## Break-even width of a barrierless intermetallic line

**Student:** If the intermetallic has the higher resistivity, I don't see how a line made of it can have the lower resistance.

**Lecturer:** It gets more cross-section. Compare two trenches of equal width $w$, height $h$ and length $L$. The first holds a copper-like core of resistivity $\rho_c$. Each sidewall carries a layer of thickness $t$ and resistivity $\rho_b$, standing for barrier and liner together, and the floor is bare. The second trench is filled with an intermetallic of resistivity $\rho_i$.

Assume steady current, a local Ohm's law with resistivities independent of width, insulating surroundings, and end faces held at potentials $V$ and $0$. Write $\sigma=1/\rho$, and take $\rho_c<\rho_i<\rho_b$ and $w>2t$.

**Student:** You will add parallel resistors. But current could cross sideways between core and barrier.

**Lecturer:** Then let the model allow it. By mirror symmetry the two sidewall layers act as one channel, so the lined trench has two channels, with conductances

$$g_c=\frac{\sigma_c h(w-2t)}{L},\qquad g_b=\frac{2\sigma_b ht}{L}.$$

Put a node at the middle of each, so that each half has conductance $2g_c$ or $2g_b$. Join the nodes by any conductance $k\ge0$. Kirchhoff's current law for the node potentials reads

$$\begin{pmatrix}4g_c+k&-k\\-k&4g_b+k\end{pmatrix}\begin{pmatrix}u_c\\u_b\end{pmatrix}=V\begin{pmatrix}2g_c\\2g_b\end{pmatrix}.$$

The determinant $16g_cg_b+4k(g_c+g_b)$ is positive, so the solution is unique, and substitution shows it to be $u_c=u_b=V/2$. Your sideways link carries no current, whatever $k$ is. The total current is $2g_c(V-u_c)+2g_b(V-u_b)=(g_c+g_b)V$. The lined and intermetallic lines therefore have conductances

$$G_\ell=\frac hL\left[\sigma_c(w-2t)+2\sigma_bt\right],\qquad G_i=\frac hL\,\sigma_iw. \tag{1}$$

**Student:** Both grow with $w$. Why should they cross?

**Lecturer:** The lined trench has the steeper slope but pays a fixed charge for its walls. Subtracting gives

$$G_i-G_\ell=\frac hL(\sigma_c-\sigma_i)(w_*-w),\qquad w_*=2t\,\frac{\sigma_c-\sigma_b}{\sigma_c-\sigma_i}. \tag{2}$$

Since $\sigma_c>\sigma_i$, the intermetallic wins below $w_*$ and loses above it. For an insulating barrier, $\sigma_b\to0$, the condition becomes

$$\boxed{\,w<w_0=\frac{2t}{1-\rho_c/\rho_i}\,} \tag{3}$$

Height and length have cancelled.

**Student:** Give me numbers, say NiAl against Cu with 3 nm of barrier and liner.

**Lecturer:** Assume $\rho_c$ = 60 Ω nm for the metal in the role of Cu and $\rho_i$ = 150 Ω nm for the one in the role of NiAl. These are model parameters, so the results belong to the model and not to the two materials. With an insulating barrier, (3) gives $w_0$ = 10 nm. For $h$ = 60 nm and $L$ = 1000 nm, (1) gives these resistances:

| Width (nm) | Core width (nm) | Lined line (Ω) | Intermetallic line (Ω) |
|---|---|---|---|
| 8.0 | 2.0 | 500.0 | 312.5 |
| 10.0 | 4.0 | 250.0 | 250.0 |
| 20.0 | 14.0 | 71.4 | 125.0 |

The intermetallic wins in the first row, ties in the second and loses in the third.

The width $w$ varies continuously in the plot, which shows both resistances from (1) on a logarithmic scale for an insulating barrier, with $t$ = 3 nm, $h$ = 60 nm, $L$ = 1000 nm and the same assumed resistivities. As the trench narrows, the lined line's resistance climbs as $1/(w-2t)$, while the intermetallic's climbs only as $1/w$. The curves cross at $w_0$ = 10 nm, and to the left of that the intermetallic has the lower resistance despite its higher resistivity.

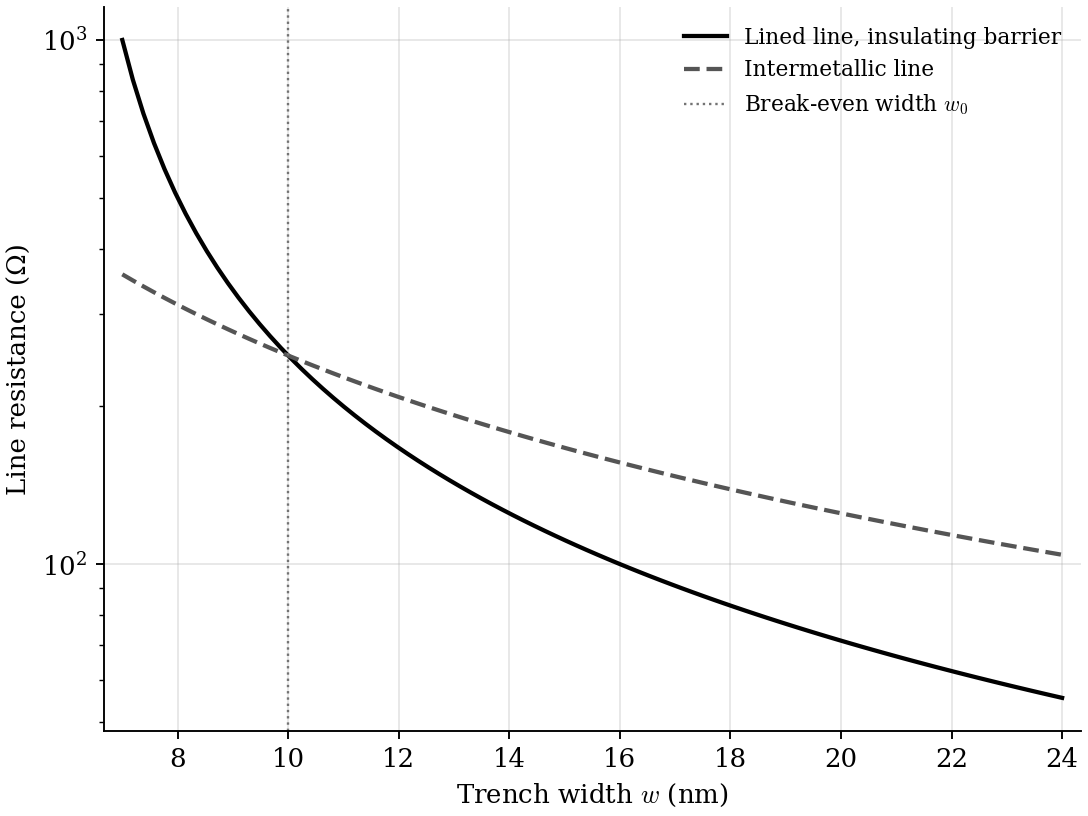

**Student:** Two nodes are still not a trench. What does the continuum say?

**Lecturer:** Take any positive conductivity $\sigma(x,y)$ that is constant along the line's axis $z$. The potential $\phi=V(1-z/L)$ gives an axial current density $\sigma V/L$. This current has zero divergence and crosses no sidewall or interface, and $\phi$ matches both end faces. The difference $\delta$ between two solutions vanishes on the end faces and obeys $\int\sigma|\nabla\delta|^2\,d^3r=0$ by the divergence theorem, so $\delta=0$. Hence

$$G=\frac1L\int\sigma\,dA. \tag{4}$$

Integrating over the core and the two sidewall layers returns (1). The two-node model thus reproduces the continuum conductance exactly.

Equation (4) also gives the general statement. If the core occupies a fraction $f$ of the trench's cross-section and the rest is insulating, the intermetallic wins when $\sigma_i>f\sigma_c$, that is, when

$$f<\rho_c/\rho_i. \tag{5}$$

With $f=1-2t/w$ this is (3). Our model breaks even at $f$ = 0.40.

**Student:** You made the barrier insulating and left the floor bare. Doesn't that tilt the contest?

**Lecturer:** The two choices tilt it in opposite directions. A conducting barrier helps the lined trench, since (2) can be written $w_*=w_0(1-\rho_c/\rho_b)$. An assumed $\rho_b$ = 2000 Ω nm lowers the break-even width to 9.70 nm.

An insulating floor layer of thickness $b<h$ helps the intermetallic. With insulating sidewalls, $f=(1-2t/w)(1-b/h)$, and (5) becomes

$$w<w_f=\frac{2t}{1-\dfrac{\rho_c/\rho_i}{1-b/h}},$$

provided $\rho_c/\rho_i<1-b/h$. Otherwise (5) holds at every width. For $b$ = 3 nm in our trench, the break-even width rises to 10.4 nm. As $b/h\to0$, $w_f$ tends to $w_0$, so (3) is the result for tall trenches with insulating barriers and width-independent resistivities $\rho_i>\rho_c$.